# Intrinsic gain of a saturated ballistic transistor

**Question.** An n-channel, fully depleted silicon-on-insulator transistor with a thick buried oxide is biased in saturation. One parameter is changed while the others are held. In which direction does the intrinsic gain move, and by what factor?

The seven changes are:

1. gate voltage from 0.25 V to 0.6 V;
2. temperature from 300 K to 200 K;
3. valley degeneracy of the channel from 2 to 4 (both assumed values);
4. buried oxide thickness from 145 nm to 20 nm;
5. gate oxide thickness from 1 nm to 0.8 nm;
6. silicon film thickness from 6 nm to 5 nm;
7. drain voltage from 0.6 V to 0.05 V.

The first value in each line belongs to the reference device. The page first derives the gain, then predicts each response by reasoning, and finally solves the model numerically.

## Conventions and premises

Source and back gate are grounded. $V_G$ and $V_D$ are the gate and drain voltages, $q>0$ is the elementary charge, and $J$ is the drain current per unit width. Capacitances are per unit gate area. There is no series resistance.

The transconductance, output conductance and intrinsic gain are

$$g_m=\frac{\partial J}{\partial V_G},\qquad g_d=\frac{\partial J}{\partial V_D},\qquad A=\frac{g_m}{g_d}.$$

At constant current, $g_m\,dV_G+g_d\,dV_D=0$. Hence $A$ is the magnitude of $dV_D/dV_G$ when an ideal current source feeds the drain.

The top-of-the-barrier model treats the highest point of the source–channel barrier as one electrostatic node. Its potential $\psi$ is measured from the value it has with all terminals at zero and no mobile charge. Four capacitances, which do not depend on bias, link the node to gate, drain, source and back gate: $C_G$, $C_D$, $C_S$ and $C_B$. Their sum is $C_\Sigma$.

Three transport premises complete the model:

- Electrons cross the barrier top without scattering, so the source fills the forward-moving states there.
- Injection from the drain is negligible, both in the current and in the charge.
- There is no tunnelling through the barrier.

## The result

The charge on the node is $-qn$, where $n$ is the electron density per area at the barrier top:

$$C_G(\psi-V_G)+C_D(\psi-V_D)+(C_S+C_B)\psi=-qn .$$

Rearranged, this reads

$$C_\Sigma\psi+qn(\psi)=X,\qquad X=C_GV_G+C_DV_D .$$

Under the transport premises, $n$ and $J$ depend on $\psi$ and on the source Fermi level, but not separately on $V_D$. The two terminal voltages therefore act on the current through the single combination $X$. With the quantum capacitance $C_Q=q\,dn/d\psi$, differentiation gives

$$\frac{d\psi}{dX}=\frac{1}{C_\Sigma+C_Q},$$

$$g_m=\frac{dJ}{d\psi}\,\frac{C_G}{C_\Sigma+C_Q},\qquad g_d=\frac{dJ}{d\psi}\,\frac{C_D}{C_\Sigma+C_Q}.$$

The common factors cancel wherever $dJ/d\psi\neq0$:

$$\boxed{A=\frac{C_G}{C_D}}$$

Band structure, temperature and quantum capacitance enter through $dJ/d\psi$ and $C_Q$, so they change $g_m$ and $g_d$ by the same factor. The result holds at each gate voltage for which the premises hold.

## Putting numbers on the model

**Capacitances.** The gate oxide has an assumed relative permittivity $\varepsilon_{ox}=$ 3.9, which is also used for the buried oxide. The film is given the bulk silicon value $\varepsilon_{Si}=$ 11.7 (compiled value at 300 K, Ioffe Institute). The node is a piece of film with assumed length $\ell=$ 10 nm. Its assumed distances from drain and source are $L_D=$ 15 nm and $L_S=$ 10 nm.

Parallel plates then give

$$C_G=\frac{\varepsilon_{ox}\varepsilon_0}{t_{ox}},\quad C_B=\frac{\varepsilon_{ox}\varepsilon_0}{t_{box}},\quad C_D=\frac{\varepsilon_{Si}\varepsilon_0t_{Si}}{\ell L_D},\quad C_S=\frac{\varepsilon_{Si}\varepsilon_0t_{Si}}{\ell L_S}.$$

In $C_D$, the plate area is the film cross-section, width times $t_{Si}$. Division by the gate area, width times $\ell$, gives the stated form. The gain becomes

$$A=\frac{\varepsilon_{ox}}{\varepsilon_{Si}}\,\frac{\ell L_D}{t_{ox}t_{Si}} .$$

For the reference device, $C_G=$ 0.0345 F/m², $C_D=$ 0.00414 F/m² and $A=$ 8.33. The thick buried oxide makes $C_B/C_G=$ 0.00690. These are results of the plate model with its assumed lengths.

**Electrons.** The numerical model has one parabolic, isotropic two-dimensional subband with an assumed mass of 0.2 free-electron masses and valley degeneracy $g_v$. With $m$ the electron mass in the channel, its density of states, spin included, is $D=g_vm/(\pi\hbar^2)$. At $\psi=0$ the subband edge lies an assumed $\Delta=$ 0.3 eV above the source Fermi level. Define

$$\eta=\frac{q\psi-\Delta}{k_BT}.$$

Integration over the forward half of $k$-space yields

$$n=\frac{Dk_BT}{2}\ln(1+e^\eta),\qquad J=J_0F_{1/2}(\eta),\qquad J_0=\frac{q g_v\sqrt{2m}\,(k_BT)^{3/2}}{2\pi^{3/2}\hbar^2}.$$

Here $F_j$ is the Fermi–Dirac integral normalised by $1/\Gamma(j+1)$, so that $F_j'=F_{j-1}$. The quantum capacitance is

$$C_Q=\frac{C_1}{1+e^{-\eta}},\qquad C_1=\frac{q^2D}{2}.$$

In every change, $\Delta$ and the mass are held. The permittivities and the lengths $\ell$, $L_D$ and $L_S$ are held as well.

## Prediction by reasoning

For each change, ask whether it alters $C_G$ or $C_D$. If it alters neither, and the transport premises survive, the gain stays put.

**1. Higher gate voltage: factor 1.** The barrier falls and the current becomes more sensitive to $\psi$. The quantum capacitance also grows and resists further movement of $\psi$. Both effects act on a displacement of $\psi$ without regard to which terminal caused it.

**2. Lower temperature: factor 1.** The source distribution sharpens, which alters $J(\psi)$ and $n(\psi)$. Neither function appears in the ratio.

**3. More valleys: factor 1.** At a given $\psi$, more valleys carry more current and hold more charge. The tempting argument is that a larger quantum capacitance weakens the gate and thereby lowers the gain. It weakens the drain by the same factor.

**4. Thinner buried oxide: factor 1.** The grounded back gate pulls harder on the node, and $C_\Sigma$ grows. With $X$ unchanged, the balance $C_\Sigma\psi+qn=X$ requires a smaller $\psi$. The individual conductances must be recalculated, but $C_B$ is absent from their ratio. In this plate model $C_D$ runs through the film, so the buried oxide does not alter it.

**5. Thinner gate oxide: the gain rises.** Since $C_G\propto1/t_{ox}$ and $C_D$ is held, the factor is the old thickness over the new one, 1.25.

**6. Thinner film: the gain rises.** The drain acts through a smaller cross-section, so $C_D\propto t_{Si}$. The factor is 1.20. The source capacitance shrinks too, but it enters through $C_\Sigma$ and cancels.

**7. Lower drain voltage: the gain falls.** This change touches neither capacitance, but it removes a premise. Electrons from the drain now reach the barrier top and flow back to the source. Raising $V_D$ suppresses this return flow and so increases the net current by a route that the gate does not share. The size needs an extension of the result.

### Size of the seventh response

Let $v=qV_D/(k_BT)$. The drain fills the backward-moving states, whose occupation is governed by $\eta-v$:

$$J=J_0\left[F_{1/2}(\eta)-F_{1/2}(\eta-v)\right],$$

$$n=\frac{Dk_BT}{2}\left[\ln(1+e^\eta)+\ln(1+e^{\eta-v})\right].$$

Write $s=1/(1+e^{-\eta})$ and $s_d=1/(1+e^{v-\eta})$. The differential of the charge balance is

$$(C_\Sigma+C_1s+C_1s_d)\,d\eta=\frac{q}{k_BT}\left(C_G\,dV_G+C_D\,dV_D\right)+C_1s_d\,dv .$$

The differential of the current is

$$\frac{dJ}{J_0}=\left[F_{-1/2}(\eta)-F_{-1/2}(\eta-v)\right]d\eta+F_{-1/2}(\eta-v)\,dv .$$

With $dv=q\,dV_D/(k_BT)$, the ratio of the two conductances follows:

$$\frac1A=\frac{C_D}{C_G}+\frac{C_1s_d+(C_\Sigma+C_1s+C_1s_d)\rho}{C_G},$$

$$\rho=\frac{F_{-1/2}(\eta-v)}{F_{-1/2}(\eta)-F_{-1/2}(\eta-v)} .$$

Because $F_{-1/2}$ is positive and increasing, $\rho>0$ for $v>0$. The second term is therefore positive, which proves the predicted sign.

For an estimate by hand, take the Boltzmann limit $e^\eta\to0$. Then $s$ and $s_d$ vanish and $\rho\to1/(e^v-1)$, so

$$\frac1A\to\frac{C_D}{C_G}+\frac{C_\Sigma}{C_G}\,\frac{1}{e^v-1}.$$

At $V_D=$ 0.05 V this gives $A=$ 2.93, a factor of 0.352 relative to the reference.

The same limit tells how much drain voltage the saturated result needs. The second term stays below a fraction $\delta$ of the first if

$$V_D>\frac{k_BT}{q}\ln\left(1+\frac{C_\Sigma}{\delta C_D}\right).$$

For $\delta=$ 0.01 and the reference capacitances, the bound is 0.181 V. The reference drain voltage lies above it.

## Prediction by calculation

The calculation keeps drain injection in both $J$ and $n$ for every row. It solves the charge balance for $\eta$ at slightly shifted terminal voltages, then forms $g_m$ and $g_d$ from central differences over ±0.1 mV. The boxed result is not used to obtain these conductances.

| Case | $g_m$ (mS/µm) | $g_d$ (mS/µm) | $A$ | Factor, reasoning | Factor, calculation |
|---|---:|---:|---:|---:|---:|
| Reference | 0.879 | 0.105 | 8.33 | 1 | 1 |
| 1. Higher $V_G$ | 4.99 | 0.599 | 8.33 | 1 | 1.00 |
| 2. Lower $T$ | 0.349 | 0.0419 | 8.33 | 1 | 1.00 |
| 3. More valleys | 1.29 | 0.155 | 8.33 | 1 | 1.00 |
| 4. Thinner buried oxide | 0.710 | 0.0852 | 8.33 | 1 | 1.00 |
| 5. Thinner gate oxide | 0.994 | 0.0954 | 10.4 | 1.25 | 1.25 |
| 6. Thinner film | 0.906 | 0.0906 | 10.0 | 1.20 | 1.20 |
| 7. Lower $V_D$ | 0.166 | 0.0606 | 2.74 | 0.352 | 0.328 |

**Rows 1 to 4.** The conductances move while their ratio stays at $C_G/C_D$ to within one part in a thousand. The higher gate voltage and the additional valleys raise both conductances. The lower temperature and the thinner buried oxide reduce both.

**Rows 5 and 6.** The gain rises by the predicted factors. In each case $g_m$ increases and $g_d$ decreases. For the thinner gate oxide, $g_m$ changes by a factor of 1.13 and $g_d$ by 0.905. A stronger gate takes a larger share of the control over $\psi$, and the drain loses share because $C_\Sigma$ has grown.

**Row 7.** The gain falls, although $g_d$ itself is smaller than in the reference device. The transconductance has fallen by a larger factor. The hand estimate differs from the calculated gain by less than a tenth. The difference comes from the Boltzmann limit, which drops the mobile charge and the degeneracy corrections.

The full calculation gives a slightly lower gain than the Boltzmann limit at small drain voltage, and both level off towards $C_G/C_D$ as $V_D$ rises. The gain is plotted against $V_D$ at $V_G=$ 0.25 V and $T=$ 300 K, with all other parameters those of the reference device. The vertical line marks the bound on $V_D$ derived above for $\delta=$ 0.01.

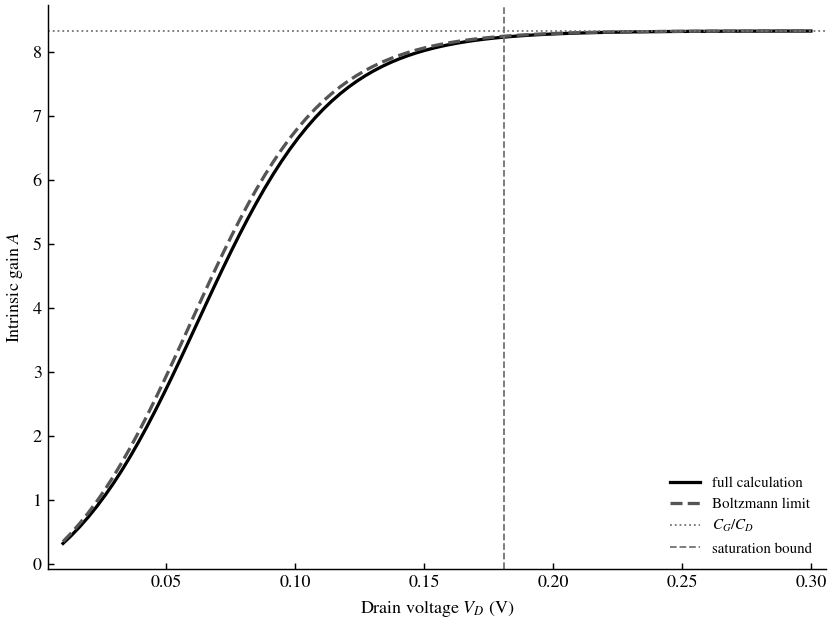

## A shortcut for further changes

In saturation, equal $X$ means equal current, even for finite voltage steps. Raising the drain by $\delta V_D$ can therefore be cancelled by lowering the gate by

$$\delta V_G=\frac{C_D}{C_G}\,\delta V_D=\frac{\delta V_D}{A}.$$

In the reference device, a drain step of 100 mV is cancelled by a gate step of 12 mV. To judge a new change, ask whether it alters this exchange rate. A change that alters only how strongly the current responds to $\psi$ leaves the rate alone. A change in $C_G/C_D$ alters it in inverse proportion, and a return flow from the drain removes the premise on which it rests.